Dear colleague,

An intact oxide of thickness $t$, clamped round a tin grain of radius $a$ and pushed from below by a uniform pressure $p$, carries at its rim the tensile stress
\begin{equation}
s_0=\frac{3pa^2}{4t^2}
\label{eq:s0}
\end{equation}
in the limit of a thin film and a small deflection. If its fracture stress is $\sigma_f$, it begins to crack at the pressure
\begin{equation}
p_c=\frac{4}{3}\,\sigma_f\left(\frac{t}{a}\right)^2 .
\label{eq:pc}
\end{equation}
I derive this for you twice. The first route solves the bending equation of a plate and reads the stress from the curvature. The second treats the oxide as a three-dimensional solid and obtains the rim stress from the reciprocal theorem, without finding the deflection. I then set out what each route assumes and put in the numbers for your 20 nm thermal oxide over a grain of radius 200 nm.

\subsection*{Model and conventions}

The oxide over the grain is a flat disc, $0\le r\le a$ and $-t/2\le z\le t/2$, with $z$ pointing away from the tin. It is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $0\le\nu<1/2$, and it is free of stress when $p=0$. The tin presses on the lower face $z=-t/2$ with the pressure $p>0$ and exerts no shear there. The upper face is free, and there are no body forces. The surrounding film clamps the rim $r=a$, so that the rim does not lift, move radially or rotate. All fields are axisymmetric, the displacements are $u_r$ and $u_z$, and tensile stress is positive.

I use the following resultants per unit length, with every integral over $z$ running from $-t/2$ to $t/2$:
\begin{equation}
\begin{aligned}
N&=\int\sigma_{rr}\,dz, & Q&=\int\sigma_{rz}\,dz,\\
M_r&=\int z\,\sigma_{rr}\,dz, & M_\theta&=\int z\,\sigma_{\theta\theta}\,dz .
\end{aligned}
\label{eq:res}
\end{equation}
The linear function of $z$ that has the same force and moment as $\sigma_{rr}$ is $N/t+12zM_r/t^3$. I call it the linear part of the radial stress, and define the linear part of the hoop stress in the same way. At the rim, on the face that touches the tin, the radial one has the value
\begin{equation}
s=\frac{N(a)}{t}-\frac{6M_r(a)}{t^2}.
\label{eq:s}
\end{equation}
The fracture criterion is that a crack starts where the linear part of an in-plane normal stress first reaches $\sigma_f$ in tension, and that the crack lies perpendicular to that stress. This criterion fixes the meaning of $\sigma_f$ throughout.

\subsection*{First route: the bending equation}

Let $w(r)$ be the upward deflection of the middle plane, and let a prime denote $d/dr$. I adopt Kirchhoff's hypotheses: the middle plane does not stretch, its normals stay straight and normal to it, and $\sigma_{zz}$ is omitted from Hooke's law. The radial displacement is then $u_r=-zw'$, and the in-plane strains are
\begin{equation}
\varepsilon_{rr}=\frac{\partial u_r}{\partial r}=-zw'',\qquad
\varepsilon_{\theta\theta}=\frac{u_r}{r}=-\frac{zw'}{r}.
\end{equation}
Hooke's law for plane stress gives
\begin{equation}
\sigma_{rr}=-\frac{Ez}{1-\nu^2}\left(w''+\nu\frac{w'}{r}\right),\qquad
\sigma_{\theta\theta}=-\frac{Ez}{1-\nu^2}\left(\frac{w'}{r}+\nu w''\right).
\label{eq:hooke}
\end{equation}
Both stresses are proportional to $z$, so each equals its own linear part, and $N=0$. With $\int z^2\,dz=t^3/12$ the moments become
\begin{equation}
M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad
M_\theta=-D\left(\frac{w'}{r}+\nu w''\right),\qquad
D=\frac{Et^3}{12(1-\nu^2)} .
\label{eq:mom}
\end{equation}

Two conditions of equilibrium determine $w$. First, cut out a central disc of radius $r$. The pressure lifts it with the force $\pi r^2p$, and the shear on its edge adds the upward force $2\pi rQ$. The sum vanishes, so
\begin{equation}
Q=-\frac{pr}{2}.
\label{eq:Q}
\end{equation}
Second, radial equilibrium of a volume element requires
\begin{equation}
\frac{\partial\sigma_{rr}}{\partial r}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}+\frac{\partial\sigma_{rz}}{\partial z}=0 .
\label{eq:radial}
\end{equation}
Multiply this by $z$ and integrate through the thickness. Because neither face carries shear, the last term gives $-Q$ on integration by parts, and
\begin{equation}
M_r'+\frac{M_r-M_\theta}{r}=Q .
\label{eq:balance}
\end{equation}
When you insert \eqref{eq:mom}, the terms in $\nu$ inside the brackets cancel and the left side becomes $-D(w'''+w''/r-w'/r^2)$. Together with \eqref{eq:Q} this is the bending equation
\begin{equation}
\frac{d}{dr}\left[\frac{1}{r}\frac{d}{dr}\left(rw'\right)\right]=\frac{pr}{2D}.
\label{eq:ode}
\end{equation}
Two integrations give
\begin{equation}
w'=\frac{pr^3}{16D}+\frac{c_1r}{2}+\frac{c_2}{r}.
\label{eq:slope}
\end{equation}
The oxide is intact, so the slope is finite at the centre and $c_2=0$. The clamp requires $w'(a)=0$, which fixes $c_1=-pa^2/(8D)$. A third integration with $w(a)=0$ yields
\begin{equation}
w=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{pa^4}{64D}.
\label{eq:w}
\end{equation}
The two curvatures are therefore $w''=p(3r^2-a^2)/(16D)$ and $w'/r=p(r^2-a^2)/(16D)$, and \eqref{eq:mom} becomes
\begin{equation}
\begin{aligned}
M_r&=\frac{p}{16}\left[(1+\nu)a^2-(3+\nu)r^2\right],\\
M_\theta&=\frac{p}{16}\left[(1+\nu)a^2-(1+3\nu)r^2\right].
\end{aligned}
\label{eq:moments}
\end{equation}

A moment $M$ produces the tension $6|M|/t^2$, on the upper face if $M$ is positive and on the lower face if it is negative. Both moments are linear in $r^2$, so their extremes lie at the centre and at the rim. At the rim $M_r=-pa^2/8$ and $M_\theta=-\nu pa^2/8$, while at the centre both equal $(1+\nu)pa^2/16$. The three candidates for the largest tension are thus
\begin{equation}
\begin{aligned}
\sigma_{rr}(a,-t/2)&=\frac{3pa^2}{4t^2}=s_0,\\
\sigma_{\theta\theta}(a,-t/2)&=\nu s_0,\\
\sigma_{rr}(0,t/2)=\sigma_{\theta\theta}(0,t/2)&=\frac{1+\nu}{2}\,s_0 .
\end{aligned}
\label{eq:three}
\end{equation}
For $\nu<1/2$ the first is the largest, and setting it equal to $\sigma_f$ gives \eqref{eq:pc}. The crack starts on the buried face and runs along the perimeter of the grain; the outer face at that radius is in compression. The modulus has dropped out because the curvature varies as $1/D$ and the moment as $D$ times the curvature. Poisson's ratio has dropped out because in $M_r/D$ it multiplies $w'/r$, which the clamp sets to zero.

The in-plane stresses on the two faces, obtained from \eqref{eq:moments} and divided by $s_0$, are plotted against $r/a$ for an assumed $\nu=0.25$. The tension lies on the outer face near the centre, where it peaks at $0.625\,s_0$, and passes to the buried face towards the rim. Only the radial stress on the buried face climbs to $s_0$, so at $p=p_c$ it meets $\sigma_f$ at the rim while every other stress is still below it.

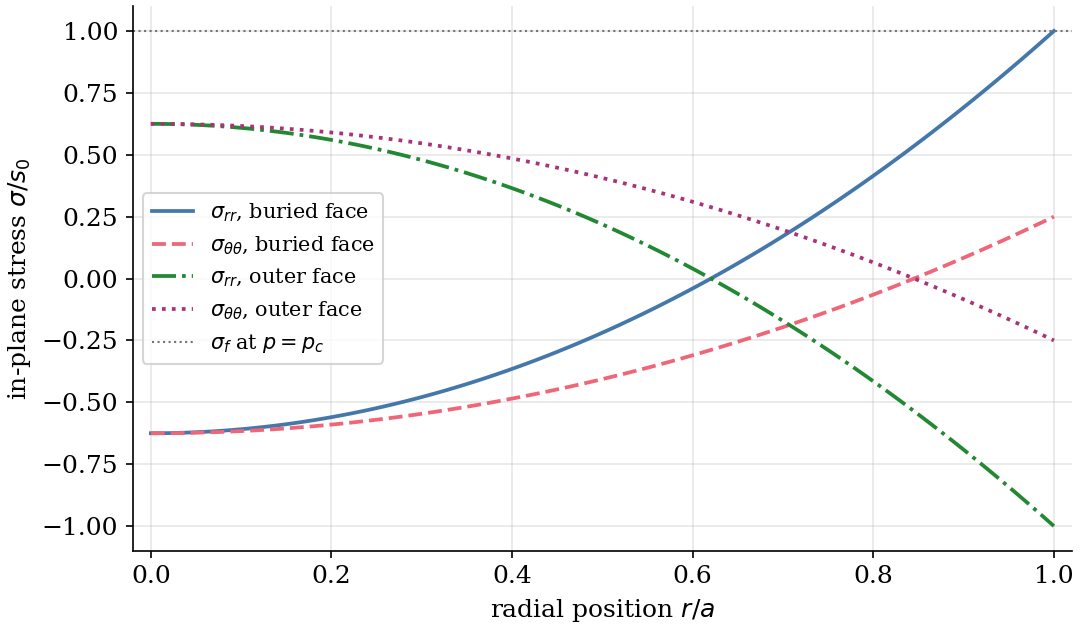

\subsection*{Second route: the reciprocal theorem}

Now give up Kirchhoff's hypotheses and let the disc be a three-dimensional elastic body. I express the clamp by requiring that the rim have no mean radial displacement and no mean rotation:
\begin{equation}
\int u_r(a,z)\,dz=0,\qquad \int z\,u_r(a,z)\,dz=0 .
\label{eq:clamp}
\end{equation}
A rim that is fixed at every point satisfies both conditions.

Betti's reciprocal theorem concerns two equilibrium states of one linearly elastic body, each of finite strain energy. Without body forces, their surface tractions $\mathbf T$, $\mathbf T^*$ and their displacements $\mathbf u$, $\mathbf u^*$ obey
\begin{equation}
\oint\mathbf T\cdot\mathbf u^*\,dS=\oint\mathbf T^*\cdot\mathbf u\,dS .
\label{eq:betti}
\end{equation}
The unstarred state is your pressurised oxide. The starred state is mine to choose and need not respect the clamp. I choose it so that the right side vanishes, which removes the unknown displacement from the problem. With two arbitrary constants, a strain $e$ and a curvature $\kappa$, and with $\eta=\nu/(1-\nu)$, take
\begin{equation}
\begin{aligned}
u_r^*&=(e+\kappa z)\,r,\\
u_z^*&=\frac{\kappa}{2}\left(a^2-r^2\right)+\eta\kappa\left(\frac{t^2}{4}-z^2\right)-2\eta ez .
\end{aligned}
\label{eq:aux}
\end{equation}
Its normal strains are $\varepsilon_{rr}^*=\varepsilon_{\theta\theta}^*=e+\kappa z$ and $\varepsilon_{zz}^*=-2\eta(e+\kappa z)$. Its shear strain vanishes, since $\partial u_r^*/\partial z=\kappa r$ and $\partial u_z^*/\partial r=-\kappa r$. In the three-dimensional Hooke's law $\sigma_{zz}^*$ is proportional to $(1-\nu)\varepsilon_{zz}^*+\nu(\varepsilon_{rr}^*+\varepsilon_{\theta\theta}^*)$, which is zero by the definition of $\eta$. The stresses are therefore
\begin{equation}
\sigma_{rr}^*=\sigma_{\theta\theta}^*=\frac{E}{1-\nu}(e+\kappa z),\qquad
\sigma_{zz}^*=\sigma_{rz}^*=0 .
\label{eq:auxstress}
\end{equation}
They satisfy \eqref{eq:radial}, because the two in-plane stresses are equal and independent of $r$. They satisfy vertical equilibrium, because that condition involves $\sigma_{zz}^*$ and $\sigma_{rz}^*$, both zero. The starred state is thus an equilibrium state at any thickness, with both faces free and a radial traction on the rim. By \eqref{eq:clamp}, the right side of \eqref{eq:betti} is
\begin{equation}
\frac{2\pi aE}{1-\nu}\int(e+\kappa z)\,u_r(a,z)\,dz=0 .
\label{eq:right}
\end{equation}

The left side has two parts. The pressure acts upward on the lower face and contributes
\begin{equation}
\int_0^a p\,u_z^*(r,-t/2)\,2\pi r\,dr=\frac{\pi}{4}\kappa pa^4+\pi\eta e\,pa^2t .
\label{eq:face}
\end{equation}
The clamp acts on the rim with the tractions $\sigma_{rr}$ and $\sigma_{rz}$. To write its contribution, I define two weighted means of the rim shear,
\begin{equation}
\tau_1=\frac{4}{t^2}\int z\,\sigma_{rz}(a,z)\,dz,\qquad
\tau_2=\frac{6}{t^3}\int\left(\frac{t^2}{4}-z^2\right)\sigma_{rz}(a,z)\,dz ,
\label{eq:tau}
\end{equation}
normalised so that the absolute value of each weight integrates to one. The rim then contributes
\begin{equation}
\begin{aligned}
2\pi a\int\left(\sigma_{rr}u_r^*+\sigma_{rz}u_z^*\right)dz
={}&2\pi a^2\left[eN(a)+\kappa M_r(a)\right]\\
&+\frac{\pi}{3}\eta\kappa at^3\tau_2-\pi\eta e\,at^2\tau_1 .
\end{aligned}
\label{eq:rim}
\end{equation}
The sum of \eqref{eq:face} and \eqref{eq:rim} is zero for every $e$ and $\kappa$, so the coefficients of $\kappa$ and of $e$ vanish separately:
\begin{equation}
M_r(a)=-\frac{pa^2}{8}-\frac{\eta t^3\tau_2}{6a},\qquad
N(a)=-\frac{\eta pt}{2}+\frac{\eta t^2\tau_1}{2a}.
\label{eq:MN}
\end{equation}
Inserting these in \eqref{eq:s} gives the rim stress,
\begin{equation}
s=\frac{3pa^2}{4t^2}+\eta\left[\frac{t}{a}\left(\tau_2+\frac{\tau_1}{2}\right)-\frac{p}{2}\right].
\label{eq:s3d}
\end{equation}

For $\nu=0$ this is $s=s_0$ at any thickness. For $\nu>0$ I add one premise: the mean shears obey $|\tau_1|\le Cs_0$ and $|\tau_2|\le Cs_0$, with a constant $C$ that stays fixed as the film is made thinner. Since $p/2=(2/3)(t/a)^2s_0$, the triangle inequality applied to \eqref{eq:s3d} gives
\begin{equation}
\left|\frac{s}{s_0}-1\right|\le\delta,\qquad
\delta=\eta\left[\frac{3C}{2}\,\frac{t}{a}+\frac{2}{3}\left(\frac{t}{a}\right)^2\right].
\label{eq:bound}
\end{equation}
As $t/a\to0$, $\delta$ tends to zero and $s/s_0$ tends to one. The condition $s=\sigma_f$ then gives \eqref{eq:pc} a second time. At finite thickness $s$ is still proportional to $p$, so for $\delta<1$ the pressure at which $s$ reaches $\sigma_f$ lies between $p_c/(1+\delta)$ and $p_c/(1-\delta)$.

If you specify how the support distributes its shear, \eqref{eq:s3d} gives a value in place of a bound. Take the parabola $\sigma_{rz}(a,z)=-(3pa/t^3)(t^2/4-z^2)$, whose resultant $-pa/2$ balances the pressure. Then $\tau_1=0$ and $\tau_2=-3pa/(5t)$, and
\begin{equation}
s=s_0-\frac{11}{10}\,\eta p=s_0\left[1-\frac{22}{15}\,\eta\left(\frac{t}{a}\right)^2\right].
\label{eq:parab}
\end{equation}

\subsection*{What each route assumes}

The first route assumes the form of the deformation through the thickness: an unstretched middle plane, straight normals and plane stress. These hypotheses define the thin plate, $t/a\ll1$. With them the route supplies the stress at every radius, and so it proves that the rim is the first place to meet the criterion. It also supplies the central rise at the moment of cracking. Putting \eqref{eq:pc} into \eqref{eq:w} gives
\begin{equation}
w_c=\frac{(1-\nu^2)\,\sigma_f\,a^2}{4Et}.
\label{eq:wc}
\end{equation}
If you measure that rise and know $a$, $t$ and $\nu$, this relation gives you $\sigma_f/E$ without a value of the pressure.

The second route assumes nothing about the deformation through the thickness. It uses three-dimensional linear elasticity, the two mean conditions \eqref{eq:clamp} and, for $\nu>0$, the bound on the mean rim shear. It supplies the force and moment at the rim, together with the thickness correction \eqref{eq:s3d}. Since it does not evaluate the stress in the interior, it takes the rim as the site of cracking by premise. The fracture criterion also plays a different part in the two routes. In the first, the stress is linear in $z$ and $s$ is the surface stress itself. In the second, $s$ is the surface value of the linear part, and it is the criterion that selects this quantity.

Both routes assume a flat, intact, isotropic oxide without initial stress, loaded by a uniform pressure without shear. Both use strains that are linear in the displacements, and the first solution lets us state this premise as a number. A slope $w'$ adds the quadratic term $w'^2/2$ to the radial strain. For the shape \eqref{eq:w} this term is greatest at $r=a/\sqrt3$, where it equals $32w_0^2/(27a^2)$. The bending strain retained at the rim is $(t/2)\,w''(a)=4tw_0/a^2$. The ratio of the two is
\begin{equation}
\rho=\frac{8w_0}{27t},
\label{eq:rho}
\end{equation}
and the premise of small deflection is $\rho\ll1$ up to $w_0=w_c$.

Both routes also assume the clamp, and each shows how it enters. Let the rim turn through the mean angle $\varphi=-(12/t^3)\int z\,u_r(a,z)\,dz$, which in the first route is $w'(a)$. There the constant $c_1$ in \eqref{eq:slope} gains $2\varphi/a$, and both moments change everywhere by $-(1+\nu)D\varphi/a$. In the second route the integral expression in \eqref{eq:right} becomes $-2\pi a(1+\nu)D\kappa\varphi$, which changes $M_r(a)$ by the same amount. For a thin plate whose surroundings act as a rotational spring of stiffness $k$ per unit length, $M_r(a)=k\varphi$, the tensions at the rim and at the centre become
\begin{equation}
s_{\rm rim}=\frac{s_0}{1+\chi},\qquad
s_{\rm centre}=s_0\left(\frac{1+\nu}{2}+\frac{\chi}{1+\chi}\right),\qquad
\chi=\frac{(1+\nu)D}{ka}.
\label{eq:spring}
\end{equation}
The clamp is the limit $\chi\to0$. The rim tension exceeds the central one as long as $\chi<\chi_*=(1-\nu)/(3+\nu)$, and in that range cracking begins at $(1+\chi)\,p_c$.

\subsection*{Numbers for your oxide}

With $t=20$ nm and $a=200$ nm, the ratio $t/a$ is 0.10. By \eqref{eq:s0} the rim stress is 75 times the pressure, so $p_c=0.0133\,\sigma_f$ whatever the elastic constants. To go further I take a model oxide with the assumed values $\sigma_f=500$ MPa, $E=100$ GPa and $\nu=0.25$; the figures that follow belong to this model.

The first route gives $p_c=6.67$ MPa. At that pressure the tension at the centre of the outer face is 312.5 MPa, and the centre has risen by $w_c=2.34$ nm, or 0.117 of the thickness. The strain ratio \eqref{eq:rho} is then 3.5\,\%. A yielding rim remains the site of cracking up to $\chi_*=0.231$, where the cracking pressure is 8.21 MPa.

For the clamped rim, the second route with the assumed bound $C=1$ gives $\delta=5.2\,\%$, which places the cracking pressure between 6.34 and 7.03 MPa. With the parabolic rim shear of \eqref{eq:parab} it gives 6.70 MPa, against the thin-plate value of 6.67 MPa.